Leakage threshold of parallel fins beyond linear averaging

Result

A transistor consists of n parallel fins whose threshold voltages are independent Gaussian variables with mean V₀ and standard deviation s. Each fin carries a subthreshold current proportional to exp(−V/v), where V is its threshold and v = mkT/q. The single threshold that reproduces the total leakage is called V_L. For large n,

  mean of V_L → V₀ − s²/(2v)
  variance of V_L ≈ (v²/n) [exp(s²/v²) − 1]

The sign ≈ means that the ratio of the two sides tends to 1 as n → ∞ at fixed s/v > 0. The variance reduces to the linear-averaging value s²/n in the limit s/v → 0. The derivation below also gives the mean and variance at finite n, which the closing illustration uses.

1. Premises and conventions

The transistor is n-type, and voltages are measured from the source. The symbol q is the positive elementary charge, k is Boltzmann's constant, T is the temperature and m is the dimensionless subthreshold slope factor. Angle brackets ⟨…⟩ denote the average over the random thresholds, and ln is the natural logarithm.

(P1) All fins share the same gate voltage V_G, drain voltage and temperature.

(P2) Fin i carries the current

  I_i = I₀ exp[(V_G − V_i)/v],  v = mkT/q

with the same I₀ and the same m for every fin. This law is taken to hold for all thresholds that contribute to the averages below.

(P3) The thresholds are V_i = V₀ + s z_i, where z₁, …, z_n are independent standard normal variables.

(P4) The fins are connected in parallel without series resistance, so their currents add.

The ratio of the two voltage scales is written

  a = s/v.

2. Definition of the leakage threshold

Replace the n different fins by n identical fins that have a common threshold V_L and carry the same total current:

  n I₀ exp[(V_G − V_L)/v] = Σ I₀ exp[(V_G − V_i)/v].

The factor I₀ exp(V_G/v) appears on both sides and cancels. Taking the logarithm gives

  V_L = −v ln[(1/n) Σ exp(−V_i/v)].

V_L therefore does not depend on the gate voltage under P2. Inserting V_i = V₀ + s z_i and taking the common factor exp(−V₀/v) out of the sum yields

  V_L = V₀ − v ln A,  A = (1/n) Σ X_i,  X_i = exp(−a z_i).   (1)

The random quantity A is the total current divided by the current of n fins that all sit at V₀.

Linear averaging would use V̄ = (1/n) Σ V_i instead. Its mean is V₀ and its variance is s²/n, because the variances of independent terms add: n·s²/n² = s²/n.

3. What linear averaging leaves out

Write V_i = V̄ + (V_i − V̄) in the definition of V_L. The factor exp(−V̄/v) is common to all terms, so

  V_L = V̄ + D,  D = −v ln[(1/n) Σ exp(−(V_i − V̄)/v)].   (2)

The exponential function is convex, so the average of exp(−(V_i − V̄)/v) over the fins is at least the exponential of the average exponent. That average exponent is zero. The bracket is therefore at least 1, and D ≤ 0. In each transistor the leakage threshold lies at or below the arithmetic mean of its fins.

For two fins the formula becomes

  V_L = (V₁ + V₂)/2 − v ln cosh[(V₁ − V₂)/(2v)].

The second term depends on the difference of the thresholds and not on their mean.

The two parts of (2) are statistically independent. To see this, calculate the covariance of V̄ with one deviation:

  Cov(V̄, V_i − V̄) = Cov(V̄, V_i) − Var V̄ = s²/n − s²/n = 0.

V̄ and the deviations are jointly Gaussian, so zero covariance implies independence. D is a function of the deviations alone and is thus independent of V̄. Variances of independent terms add, which gives, for every n,

  Var V_L = s²/n + Var D.   (3)

For n ≥ 2 and s > 0 the term D varies from one transistor to another, because it is zero for equal thresholds and negative for unequal ones. Hence Var V_L > s²/n. Linear averaging underestimates the spread of the leakage threshold at any finite s/v.

4. Moments of one fin's current

The average of the p-th power of X = exp(−az) is

  ⟨X^p⟩ = (1/√(2π)) ∫ exp(−paz − z²/2) dz,

with z running from −∞ to ∞. Completing the square in the exponent,

  −paz − z²/2 = −(z + pa)²/2 + p²a²/2,

leaves a normalised Gaussian integral, so

  ⟨X^p⟩ = exp(p²a²/2).   (4)

The cases p = 1 and p = 2 are needed:

  μ = ⟨X⟩ = exp(a²/2),  ⟨X²⟩ = exp(2a²).

The completed square also shows where the contributions come from. The integrand for power p is a Gaussian in z centred at −pa, which is the threshold V₀ − p s²/v. The mean current is collected around V₀ − s²/v and the mean squared current around V₀ − 2s²/v, each with width s. Premise P2 must hold in these ranges, so V_G has to lie below them.

Now divide each current by its mean: Y_i = X_i/μ, so that ⟨Y_i⟩ = 1. Its variance is

  C = ⟨X²⟩/μ² − 1 = exp(2a²)/exp(a²) − 1 = exp(a²) − 1.   (5)

5. From the summed current to the threshold

Let Y = A/μ = (1/n) Σ Y_i and δ = Y − 1. Then ⟨δ⟩ = 0, and independence of the fins gives

  Var δ = C/n.   (6)

Since ln μ = a²/2 and v a²/2 = s²/(2v), equation (1) becomes

  V_L = V₀ − s²/(2v) − v ln Y.   (7)

It remains to find the mean and variance of ln Y for large n. Split the logarithm into its linear part and a remainder r:

  ln Y = δ + r,  r = −∫ (t − 1)/t dt,  t from 1 to Y.

This follows from ln Y − (Y − 1) = ∫ (1/t − 1) dt over the same range.

Bound on the remainder. For Y ≥ 1 the factor 1/t is at most 1, so |r| ≤ δ²/2. For Y < 1 the factor 1/t is at most 1/Y, so |r| ≤ δ²/(2Y). Both cases are covered by

  |r| ≤ (δ²/2)(1 + 1/Y).

Squaring, averaging and applying the Cauchy–Schwarz inequality gives

  ⟨r²⟩ ≤ (1/4) √⟨δ⁸⟩ √⟨(1 + 1/Y)⁴⟩.   (8)

The two averages on the right are controlled as follows.

(a) Expand δ⁸ = n⁻⁸ [Σ (Y_i − 1)]⁸. A product in which some fin appears exactly once has zero average, because ⟨Y_i − 1⟩ = 0 and the fins are independent. The surviving products contain at most four different fins, so their number grows no faster than n⁴. Each has a finite average by (4). Hence ⟨δ⁸⟩ is of order n⁻⁴.

(b) The function 1/Y⁴ is convex for Y > 0. The inverse fourth power of an average is therefore at most the average of the inverse fourth powers, and ⟨1/Y⁴⟩ ≤ ⟨1/Y₁⁴⟩. The right side is finite by (4) with p = −4 and does not depend on n. Since (1 + 1/Y)⁴ ≤ 8(1 + 1/Y⁴), the second average in (8) stays bounded.

Together these give ⟨r²⟩ of order n⁻², and |⟨r⟩| ≤ √⟨r²⟩ is of order 1/n.

Mean. Since ⟨δ⟩ = 0, ⟨ln Y⟩ = ⟨r⟩ tends to zero as 1/n or faster. Equation (7) then gives

  ⟨V_L⟩ = V₀ − s²/(2v) + O(1/n).   (9)

The logarithm is concave, so ⟨ln Y⟩ < ln⟨Y⟩ = 0 for s > 0. At finite n the mean leakage threshold therefore lies above its large-n limit.

Variance. From ln Y = δ + r,

  Var ln Y = Var δ + 2 Cov(δ, r) + Var r.

The first term is C/n. The covariance is at most √(Var δ · Var r) in magnitude, which is of order n^(−1/2) · n⁻¹ = n^(−3/2). The last term is of order n⁻². Multiplying by v² and inserting (5),

  Var V_L = (v²/n)[exp(s²/v²) − 1] + O(n^(−3/2)).   (10)

Equations (9) and (10) are the stated result. Because the variance tends to zero, Chebyshev's inequality shows that V_L itself converges in probability to V₀ − s²/(2v).

6. When linear averaging is recovered

Let x = s²/v². The ratio of the leading variance in (10) to the linear value s²/n is

  ρ = (eˣ − 1)/x = 1 + x/2 + x²/6 + …

All terms of this series are positive for x > 0. The ratio therefore exceeds 1, increases with x and tends to 1 as x → 0. A relative excess ρ − 1 below a chosen tolerance ε requires x/2 < ε, that is

  s² < 2εv².

Agreement with s²/n to a small tolerance thus requires s to be much smaller than v. Increasing the number of fins does not restore it, because n cancels from ρ.

Comparing (10) with (3) gives the part that linear averaging omits:

  Var D = (v²/n)[exp(s²/v²) − 1 − s²/v²] + O(n^(−3/2)).

In the same small-s limit the shift s²/(2v) vanishes relative to s, since their ratio is s/(2v).

7. Mean and variance at finite n

Equations (9) and (10) are statements about large n. For a given number of fins, the moments of ln A follow from one-dimensional integrals.

Introduce an auxiliary variable G that is independent of the thresholds and has the exponential distribution P(G > g) = exp(−g) for g ≥ 0. Define

  W = ln(G/A) = ln G − ln A.

For fixed A, the condition W > w means G > e^w A, which has probability exp(−e^w A). Averaging over the independent fins turns the exponential of a sum into a product of n equal factors:

  Q(w) = P(W > w) = [L(e^w/n)]ⁿ,  L(t) = ⟨exp(−tX)⟩.   (11)

Here L(t) is a single Gaussian integral,

  L(t) = (1/√(2π)) ∫ exp(−z²/2 − t e^(−az)) dz.

The first two moments of W follow from Q by integration by parts:

  M₁ = ⟨W⟩ = ∫₀^∞ Q dw − ∫₋∞⁰ (1 − Q) dw
  M₂ = ⟨W²⟩ = 2∫₀^∞ w Q dw − 2∫₋∞⁰ w(1 − Q) dw.

The contribution of G is known from ⟨G^p⟩ = Γ(1 + p). The first two derivatives of ln Γ(1 + p) at p = 0 are the mean and variance of ln G, namely −γ and π²/6, where γ is Euler's constant. Since G and A are independent,

  M₁ = −γ − ⟨ln A⟩,  M₂ − M₁² = π²/6 + Var ln A.

Solving for the moments of ln A and using V_L = V₀ − v ln A gives

  ⟨V_L⟩ = V₀ + v(γ + M₁)
  Var V_L = v²(M₂ − M₁² − π²/6).   (12)

These formulas hold for every n under P1 to P4 and contain no expansion in 1/n.

8. Numerical illustration: a 50-fin driver

Take n = 50 fins with s = 40 mV at T = 300 K, and an assumed slope factor m = 1.1. The numbers below belong to this model driver.

Voltage scale:
  v = mkT/q = 28.4 mV
  s/v = 1.41,  s²/v² = 1.98

Shift of the large-n leakage threshold:
  s²/(2v) = 28.1 mV below V₀

The corresponding mean leakage is exp(a²/2) = 2.69 times that of a driver whose fins all sit at V₀.

Standard deviation from linear averaging:
  s/√n = 5.66 mV

Standard deviation from the large-n formula (10):
  v √{[exp(s²/v²) − 1]/n} = 10.0 mV

Evaluating the integrals (12) for this number of fins gives:
  mean of V_L: 26.7 mV below V₀
  standard deviation of V_L: 8.75 mV

The finite-n standard deviation is 1.55 times the linear value, while the large-n formula gives 1.77 times the linear value. For this driver, linear averaging underestimates the spread and the leading large-n term overestimates it.

The large-n curve leaves the straight line of linear averaging slowly at small s and climbs ever more steeply above it as s grows past v. Both curves give the standard deviation of V_L against s for n = 50 fins at T = 300 K with m = 1.1. The single point, from the integrals (12) at s = 40 mV, lies between them.

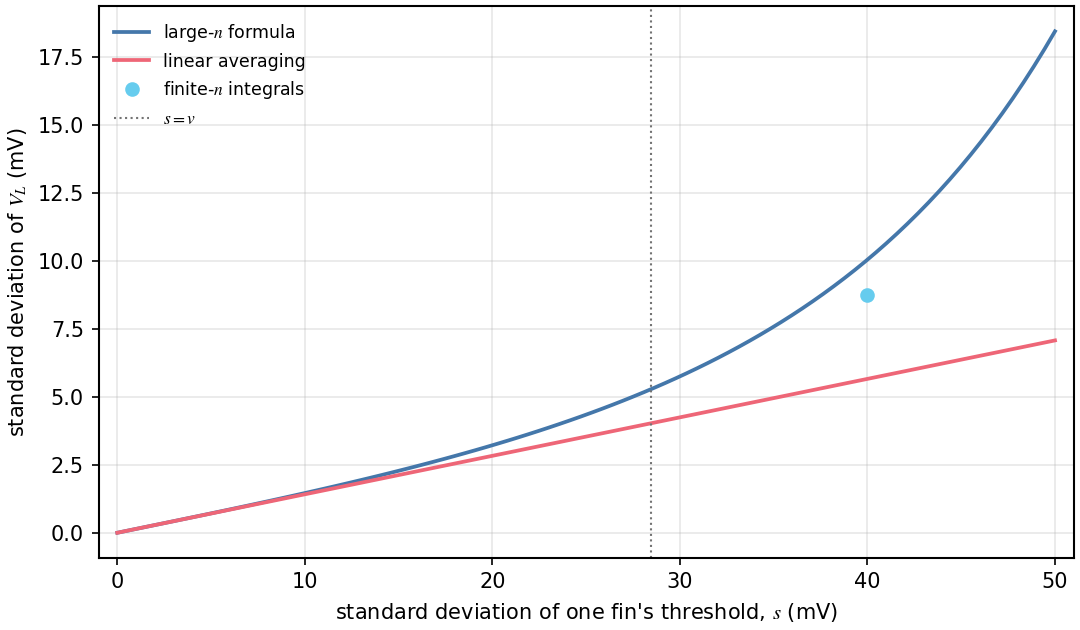

The mean squared current is collected around 2s²/v = 113 mV below V₀, with width s = 40 mV. The off-state gate voltage must lie below that range for premise P2 to apply to these numbers.